# How a Monkhorst–Pack mesh errs: KTaO₃ with q = 2, 3, 4

Dear colleague,

For the bulk calculation of your KTaO₃ gate oxide we need the mean of a function $f(\mathbf k)$ over the Brillouin zone, and a mesh of $q^3$ points supplies a finite average instead. The difference between the two can be written down in closed form. It consists of the Fourier coefficients of $f$ that the mesh cannot tell from a constant.

## Conventions and result

Let $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, and let $\mathbf R=\sum_j R_j\mathbf a_j$ with integers $R_j$. The function $f$ has the periodicity of the reciprocal lattice, and

$$f(\mathbf k)=\sum_{\mathbf R} f_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R},\qquad f_{\mathbf R}=\frac1{\Omega}\int_{\rm BZ} f(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf R}\,d^3k ,$$

where $\Omega$ is the zone volume. The wanted mean is $f_{\mathbf 0}$. A uniform mesh that contains the point $\mathbf k_0$ gives

$$F(\mathbf k_0)=\frac1{q^3}\sum_{n_1,n_2,n_3=0}^{q-1} f\Big(\mathbf k_0+\sum_j\frac{n_j}{q}\mathbf b_j\Big).$$

The shift $\mathbf k_0$ is measured from Γ. The Monkhorst–Pack mesh has the coordinates

$$u_r=\frac{2r-q-1}{2q},\qquad r=1,\dots,q,$$

along each $\mathbf b_j$, so its shift has the components $u_1=(1-q)/(2q)$.

Call $\mathbf S=q\sum_j m_j\mathbf a_j$, with integers $m_j$, a superlattice vector. The result has two parts.

1. The Monkhorst–Pack average of $e^{i\mathbf k\cdot\mathbf R}$ is $\prod_j(-1)^{(q+1)R_j/q}$ if every $R_j$ is a multiple of $q$, and zero otherwise.
2. For any shift, the error (mesh average minus zone mean) is

$$\Delta(\mathbf k_0)=F(\mathbf k_0)-f_{\mathbf 0}=\sum_{\mathbf S\neq\mathbf 0} f_{\mathbf S}\,e^{i\mathbf k_0\cdot\mathbf S}.$$

## First derivation: summing the phases

Since $\mathbf k\cdot\mathbf R=2\pi\sum_j u_{r_j}R_j$, the average of the plane wave is a product of three one-dimensional averages. Put $z=e^{2\pi iR_j/q}$. One factor is

$$\frac1q\sum_{r=1}^{q}e^{i\pi(2r-q-1)R_j/q}=\frac{e^{-i\pi(q+1)R_j/q}}{q}\sum_{r=1}^{q}z^r .$$

There are two cases.

- **$R_j$ is a multiple of $q$.** Then $z=1$ and the sum equals $q$. The factor is $e^{-i\pi(q+1)R_j/q}=(-1)^{(q+1)R_j/q}$, because $R_j/q$ is an integer.
- **$R_j$ is not a multiple of $q$.** Then $z\neq1$, and the geometric sum is $z(z^q-1)/(z-1)$. It vanishes because $z^q=e^{2\pi iR_j}=1$.

One vanishing factor makes the product vanish, which proves part 1.

For a general shift write $\mathbf k_0=\sum_j\kappa_j\mathbf b_j$. The factor becomes

$$\frac1q\sum_{n=0}^{q-1}e^{2\pi i(\kappa_j+n/q)R_j}=e^{2\pi i\kappa_jR_j}\,\frac1q\sum_{n=0}^{q-1}z^n .$$

The same two cases give $e^{2\pi i\kappa_jR_j}$ when $q$ divides $R_j$, and zero otherwise. The three-dimensional average of $e^{i\mathbf k\cdot\mathbf R}$ is therefore $e^{i\mathbf k_0\cdot\mathbf R}$ on the superlattice and zero off it.

Now insert the Fourier series of $f$ into $F(\mathbf k_0)$. The mesh sum is finite and the series converges absolutely, so the two sums may be exchanged:

$$F(\mathbf k_0)=\sum_{\mathbf R}f_{\mathbf R}\,\big\langle e^{i\mathbf k\cdot\mathbf R}\big\rangle_{\rm mesh}=\sum_{\mathbf S}f_{\mathbf S}\,e^{i\mathbf k_0\cdot\mathbf S}.$$

Subtracting the term $\mathbf S=\mathbf 0$ proves part 2.

## Second derivation: sliding the mesh

This route sums no phases. It treats the mesh average as a function of the position of the mesh.

**Periodicity.** Move the mesh by $\mathbf b_j/q$. Each point lands on its neighbour, and the points with $n_j=q-1$ land on the points with $n_j=0$ displaced by $\mathbf b_j$, where $f$ has the same value. Hence

$$F(\mathbf k_0+\mathbf b_j/q)=F(\mathbf k_0).$$

A function with these periods has a Fourier series in the waves $e^{i\mathbf k_0\cdot\mathbf S}$ for which $\mathbf S\cdot\mathbf b_j/q$ is an integer multiple of $2\pi$ for each $j$. These $\mathbf S$ are the superlattice vectors.

**Coefficients.** Let $C$ be the small cell of points $\sum_j s_j\mathbf b_j$ with $0\le s_j<1/q$. Its volume is $\Omega/q^3$, so the coefficient of $F$ is

$$F_{\mathbf S}=\frac{q^3}{\Omega}\int_C F(\mathbf k_0)\,e^{-i\mathbf k_0\cdot\mathbf S}\,d^3k_0
=\frac1\Omega\sum_{n_1,n_2,n_3}\int_C f\Big(\mathbf k_0+\sum_j\frac{n_j}{q}\mathbf b_j\Big)e^{-i\mathbf k_0\cdot\mathbf S}\,d^3k_0 .$$

In each term take $\mathbf k=\mathbf k_0+\sum_j(n_j/q)\mathbf b_j$ as the new variable. The exponential keeps its form, $e^{-i\mathbf k_0\cdot\mathbf S}=e^{-i\mathbf k\cdot\mathbf S}$, because the added phase is $2\pi\sum_j n_jm_j$. The $q^3$ displaced copies of $C$ fill one reciprocal cell without overlap. The sum of integrals is thus one integral over the zone:

$$F_{\mathbf S}=\frac1\Omega\int_{\rm BZ}f(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf S}\,d^3k=f_{\mathbf S}.$$

**Reconstruction.** A continuous periodic function whose Fourier coefficients are absolutely summable equals its Fourier series at every point. So $F(\mathbf k_0)=\sum_{\mathbf S}f_{\mathbf S}e^{i\mathbf k_0\cdot\mathbf S}$, and removing $f_{\mathbf 0}$ gives part 2.

**Back to the plane wave.** Choose $f=e^{i\mathbf k\cdot\mathbf R}$, whose one nonzero coefficient is $f_{\mathbf R}=1$. Its mesh average is $e^{i\mathbf k_0\cdot\mathbf R}$ if $\mathbf R$ is a superlattice vector and zero if it is not. For the Monkhorst–Pack shift and $R_j=qm_j$, the phase factor along direction $j$ is

$$e^{2\pi iu_1qm_j}=e^{i\pi(1-q)m_j}=(-1)^{(q+1)m_j},$$

which is part 1.

## What each route assumes

Both routes assume equal weights, the same integer $q$ along the three $\mathbf b_j$, and an $f$ with the periodicity of the reciprocal lattice. Neither uses cubic symmetry.

- **Phase sum:** $f$ equals its Fourier series at every $\mathbf k$, and $\sum_{\mathbf R}|f_{\mathbf R}|$ over all lattice vectors is finite.
- **Sliding mesh:** $f$ is continuous, and $\sum_{\mathbf S}|f_{\mathbf S}|$ over the superlattice vectors is finite.

The premises of the first route imply those of the second: an absolutely convergent Fourier series defines a continuous function, and the superlattice is part of the lattice. A jump in $f$, such as a sharp occupation step inside a band, violates both sets of premises.

## When the mesh is exact

For a given shift, the mesh is exact when the sum $\Delta(\mathbf k_0)$ vanishes. It is exact for every shift if and only if $f_{\mathbf S}=0$ for all $\mathbf S\neq\mathbf 0$, since these numbers are the Fourier coefficients of $\Delta$. A sufficient condition is that $f_{\mathbf R}=0$ whenever some $|R_j|\ge q$.

In a simple cubic lattice with lattice constant $a$, the shortest nonzero superlattice vectors have length $qa$. A function whose coefficients vanish for $|\mathbf R|\ge qa$ is therefore averaged exactly.

The triangle inequality also gives a bound for every shift:

$$|\Delta(\mathbf k_0)|\le\sum_{\mathbf S\ne\mathbf 0}|f_{\mathbf S}|.$$

## Numbers for the KTaO₃ lattice

The compiled lattice constant of cubic KTaO₃ is $a=$ 3.9885 Å at 300 K (listed by Wikipedia). For $f$ I take a model with an assumed mean $f_{\mathbf 0}=$ 1 eV and an assumed decay length $\ell=$ 2 Å:

$$f_{\mathbf R}=f_{\mathbf 0}\,\lambda^{|R_1|+|R_2|+|R_3|},\qquad \lambda=e^{-a/\ell}.$$

Here $\lambda=$ 0.136. Summing the series gives the function to be sampled:

$$f(\mathbf k)=f_{\mathbf 0}\prod_j\frac{1-\lambda^2}{1-2\lambda\cos(k_ja)+\lambda^2}.$$

On the Monkhorst–Pack mesh each direction contributes $\sum_m x^{|m|}=(1+x)/(1-x)$ with $x=(-1)^{q+1}\lambda^q$. The error is then

$$\Delta_{\rm MP}=f_{\mathbf 0}\left[\left(\frac{1+x}{1-x}\right)^3-1\right].$$

For a mesh through Γ, $\mathbf k_0=\mathbf 0$ and every phase is 1, so $x$ is replaced by $\lambda^q$. All $f_{\mathbf S}$ of the model are positive, so this mesh reaches the bound above: no other shift gives an error of larger magnitude.

| $q$ | coordinates $u_r$ | $qa$ (Å) | Monkhorst–Pack error (meV) | Γ-mesh error (meV) |
|---|---|---|---|---|
| 2 | ±1/4 | 7.98 | −105 | 118 |
| 3 | 0, ±1/3 | 12.0 | 15.2 | 15.2 |
| 4 | ±1/8, ±3/8 | 16.0 | −2.06 | 2.06 |

The errors in meV belong to the model, because they rest on the assumed $f_{\mathbf 0}$ and $\ell$. The Monkhorst–Pack error is negative for even $q$ and positive for odd $q$, as the sign of $x$ requires. For $q=3$ the two meshes coincide, since $u_2=0$.

## A shift that pays

Suppose $f$ is unchanged when any single $k_j$ changes sign, as the model is. Shift a $q$ mesh from Γ by $1/(4q)$ along each $\mathbf b_j$. Its coordinates are $(4n_j+1)/(4q)$, and their mirror images are $-(4n_j+1)/(4q)$. Together the numerators run through all odd numbers modulo $4q$, each once. These are the coordinates of the Monkhorst–Pack mesh with $2q$ divisions.

Since $f$ takes equal values at mirror images, the $q^3$ shifted points give the same average as the $(2q)^3$ points. For $q=2$, the $2^3$ shifted points reproduce the $4^3$ Monkhorst–Pack average, with the model error of −2.06 meV.

The error formula shows how this happens. For $\mathbf S=\pm q\mathbf a_j$ the phase factors are $e^{\pm i\pi/2}=\pm i$, while the two coefficients $f_{\mathbf S}$ are equal by mirror symmetry. The contributions of the shortest superlattice vectors cancel in pairs.

This cancellation appears when the model error $\Delta(\mathbf k_0)$ is plotted against a shift $\kappa_j$ that is the same along each $\mathbf b_j$, in units of the mesh spacing $1/q$, with $a=$ 3.9885 Å, $\ell=$ 2 Å and $f_{\mathbf 0}=$ 1 eV held fixed. The $q=2$ error falls from its maximum at Γ to its most negative value at half a spacing, the Monkhorst–Pack position for even $q$. At a quarter spacing only −2.06 meV of it is left.

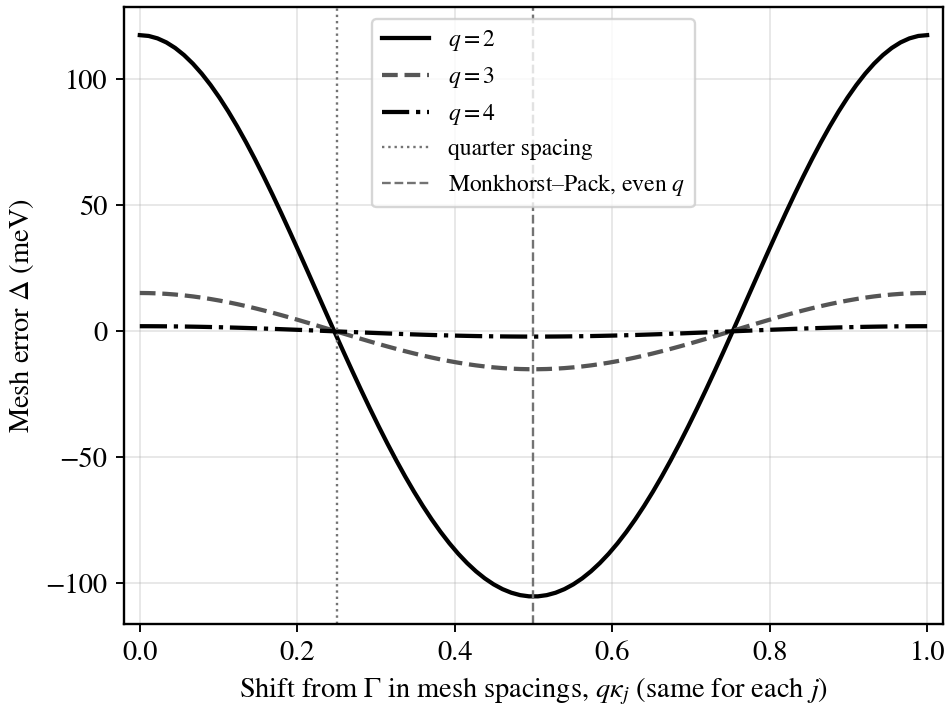

